**Bak–Jensen selection of the helix direction**

**Student:** A cubic crystal treats x, y and z alike. How can it prefer one direction for a magnetic helix?

**Lecturer:** Cubic symmetry makes the three axes equivalent to each other, but it does not make [100] equivalent to [111]. Start from these premises. The crystal has space group P2₁3. The magnetisation is a smooth periodic field **S**(**r**), dimensionless and of fixed length S. The energy density w is bilinear in **S** and has at most two gradients. There is no applied field, and dipolar, elastic and quartic anisotropy energies are left out. With ∂ᵢ the derivative along cubic axis i,

w = (B₁/2) Σᵢⱼ (∂ᵢSⱼ)² + D **S**·(∇×**S**) + (B₂/2) Σᵢ (∂ᵢSᵢ)².

Here B₁ > 0 is the stiffness, D ≠ 0 the Dzyaloshinskii–Moriya constant, and B₂ the anisotropic exchange.

**Student:** P2₁3 has no fourfold axes. Surely it allows more terms than that.

**Lecturer:** It does, so let us count them. In a continuum energy only the point group 23 acts. Its twofold rotations require each of x, y, z to appear an even number of times in a product ∂S ∂S. Its threefold rotations permute x → y → z → x. Up to total derivatives, which average to zero, four invariants remain. Two are the B₁ and B₂ terms. The others can be chosen as

(B₃/2) Σᵢ [(∂ᵢSᵢ₊₁)² − (∂ᵢSᵢ₊₂)²] and (B₄/2)(∇·**S**)²,

with indices counted cyclically. I keep both until the helix has been inserted.

With one gradient, the twofold rotations require x, y and z once each. The part symmetric in the two spin indices is a total derivative, such as ∂_y(S_x S_z), so the curl term remains.

**Student:** And the helix itself? You are about to put its shape in by hand.

**Lecturer:** Let me first justify it for B₁ and D alone. Each Fourier component obeys q²|**S**_q|² = |**q**×**S**_q|² + |**q**·**S**_q|². Hence the average of Σ(∂ᵢSⱼ)² equals that of |∇×**S**|² + (∇·**S**)². Completing the square gives

⟨w⟩ = (B₁/2)⟨(∇·**S**)²⟩ + (B₁/2)⟨|∇×**S** + (D/B₁)**S**|²⟩ − D²S²/(2B₁).

The first two terms cannot be negative. A field with ∇·**S** = 0 and ∇×**S** = −(D/B₁)**S** therefore reaches the lowest possible energy.

Now take a transverse circular helix with wavevector **q** = q**n**, where q > 0 and **n** is a unit vector:

**S** = S[**e**₁ cos φ + χ **e**₂ sin φ], φ = **q**·**r**, **e**₁×**e**₂ = **n**, χ = ±1.

The choice χ = +1 is a right-handed screw. Since d**S**/dφ is perpendicular to **n**, ∇·**S** = 0. Using **n**×**e**₁ = **e**₂ and **n**×**e**₂ = −**e**₁,

∇×**S** = **q** × d**S**/dφ = −χq**S**.

So the helix meets both conditions when χq = D/B₁, whatever the direction **n**. When the anisotropic terms are present, I keep this family of helices as a premise and let q, χ and **n** vary.

**Student:** Then B₁ and D leave the direction completely open. Show me that B₂ closes it.

**Lecturer:** Differentiate one component along its own axis:

∂ᵢSᵢ = q nᵢ S[−e₁ᵢ sin φ + χ e₂ᵢ cos φ].

Square it and average over a period. The squares of sine and cosine average to 1/2 and the cross term to zero, so

⟨(∂ᵢSᵢ)²⟩ = (q²S²/2) nᵢ² (e₁ᵢ² + e₂ᵢ²).

Because **e**₁, **e**₂, **n** are orthonormal, e₁ᵢ² + e₂ᵢ² = 1 − nᵢ². Summing over i and using Σnᵢ² = 1,

(B₂/2) Σᵢ⟨(∂ᵢSᵢ)²⟩ = (B₂/4) q²S² g(**n**), g(**n**) = 1 − Σᵢ nᵢ⁴.

**Student:** You still owe me B₃ and B₄.

**Lecturer:** B₄ multiplies (∇·**S**)², which is zero. For B₃ the same averaging gives

(B₃/4) q²S² Σᵢ nᵢ²[(1 − nᵢ₊₁²) − (1 − nᵢ₊₂²)] = (B₃/4) q²S² Σᵢ (nᵢ²nᵢ₊₂² − nᵢ²nᵢ₊₁²).

Both sums contain the products n_x²n_y², n_y²n_z² and n_z²n_x² once each, so they cancel. The missing fourfold axes do not affect the direction of this helix.

**Student:** Fine. But q may change with direction. Could a better q in a bad direction beat a good direction?

**Lecturer:** Minimise over q before comparing directions. The stiffness term averages to B₁q²S²/2 and the D term to −χDqS², so

⟨w⟩ = S²[(1/2)(B₁ + B₂g/2) q² − χDq].

For any q > 0, the lower energy has χ = sign(D). In this sign convention D > 0 gives a right-handed helix. Assume B₁ + B₂g/2 > 0 for every direction, so that the parabola opens upward. Setting the q derivative to zero gives

q* = |D|/(B₁ + B₂g/2), w* = −D²S²/[2(B₁ + B₂g/2)].

With q already optimised, w* rises when B₂g rises. The best direction is therefore the one with the smallest B₂g.

**Student:** So D sets the length, and B₂ the direction?

**Lecturer:** The sign of D sets the handedness. The length, meaning the period 2π/q*, is 2π(B₁ + B₂g/2)/|D|. The sign of B₂ sets the direction, once we know the extremes of g.

Write pᵢ = nᵢ², so that pᵢ ≥ 0 and Σpᵢ = 1. Then

Σpᵢ² = 1/3 + Σ(pᵢ − 1/3)² ≥ 1/3,

with equality when all pᵢ = 1/3. So g has its maximum, 2/3, along ⟨111⟩. Also

g = 1 − Σpᵢ² = 2(p₁p₂ + p₂p₃ + p₃p₁) ≥ 0,

with equality when all three products vanish, which means that one pᵢ is 1. So g has its minimum, 0, along ⟨100⟩. The selection rule follows:

- B₂ < 0: the largest g wins, and **q** lies along ⟨111⟩.
- B₂ > 0: the smallest g wins, and **q** lies along ⟨100⟩.
- B₂ = 0: all directions of **q** have equal energy.

The condition on the parabola now reads B₁ > 0 and B₁ + B₂/3 > 0.

**Student:** What about ⟨110⟩? It is a perfectly respectable cubic direction.

**Lecturer:** There g = 1/2, between the two extremes, so it wins for neither sign. For B₂ < 0 it is the pass between neighbouring minima. To turn **n** from [111] to a different ⟨111⟩ axis, some component nᵢ must go through zero. At that moment g = 2pⱼpₖ with pⱼ + pₖ = 1, so g ≤ 1/2. The path from [111] through [110] to [11−1] attains this bound, and g does not fall below 1/2 anywhere on it. If the whole helix turns together and q stays optimised, the barrier per volume is w*(g = 1/2) − w*(g = 2/3).

**Student:** Give me numbers, for very weak pinning of the helix direction.

**Lecturer:** I will use a model P2₁3 helimagnet. Its parameters, including the sign of B₂, are assumed: S = 1, B₁ = 4 × 10⁻¹³ J/m, D = 7 × 10⁻⁵ J/m² and B₂ = -4 × 10⁻¹⁵ J/m. Weak pinning means here that |B₂|/B₁ is 1.00 percent.

Since B₂ < 0, the helix lies along ⟨111⟩, and since D > 0, it is right-handed. Its period is

λ = 2π/q* = 2π(B₁ + B₂/3)/D = 35.78 nm.

Along ⟨100⟩ the optimised period would be 35.90 nm.

**Student:** And how strongly is it held there?

**Lecturer:** Relative to the uniform state, whose gradient energy is zero, the ⟨111⟩ helix gains 6145 J/m³. Turning it to ⟨100⟩ costs 20.5 J/m³, and the barrier through ⟨110⟩ is 5.13 J/m³. The formula for w* gives the ratio of turning cost to gain as |B₂|/(3B₁), here 0.333 percent. In this model, D and B₁ supply almost all of the energy gain, while the small B₂ term decides where the helix points.

The plot below shows w*, measured from its ⟨100⟩ value, as **n** turns from [001] through [111], [110] and [11−1] to [00−1]; S, B₁ and D keep the values above, and B₂ is either negative or positive with |B₂| = 4 × 10⁻¹⁵ J/m. For B₂ < 0 the minima lie at [111] and [11−1], with the pass at [110] between them. Reversing the sign of B₂ turns these minima into maxima, and the lowest energy moves to the ⟨100⟩ directions at the two ends.

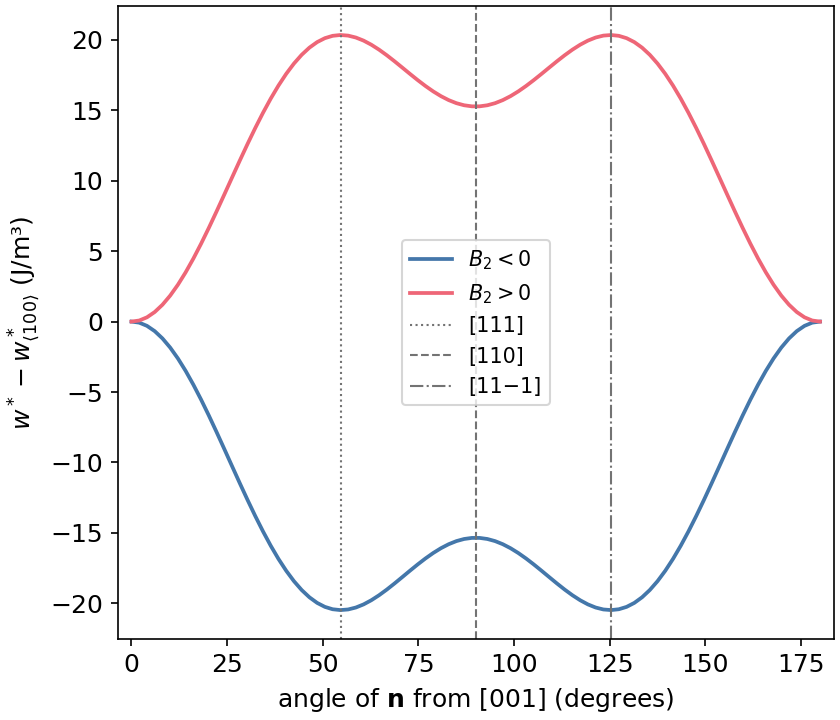

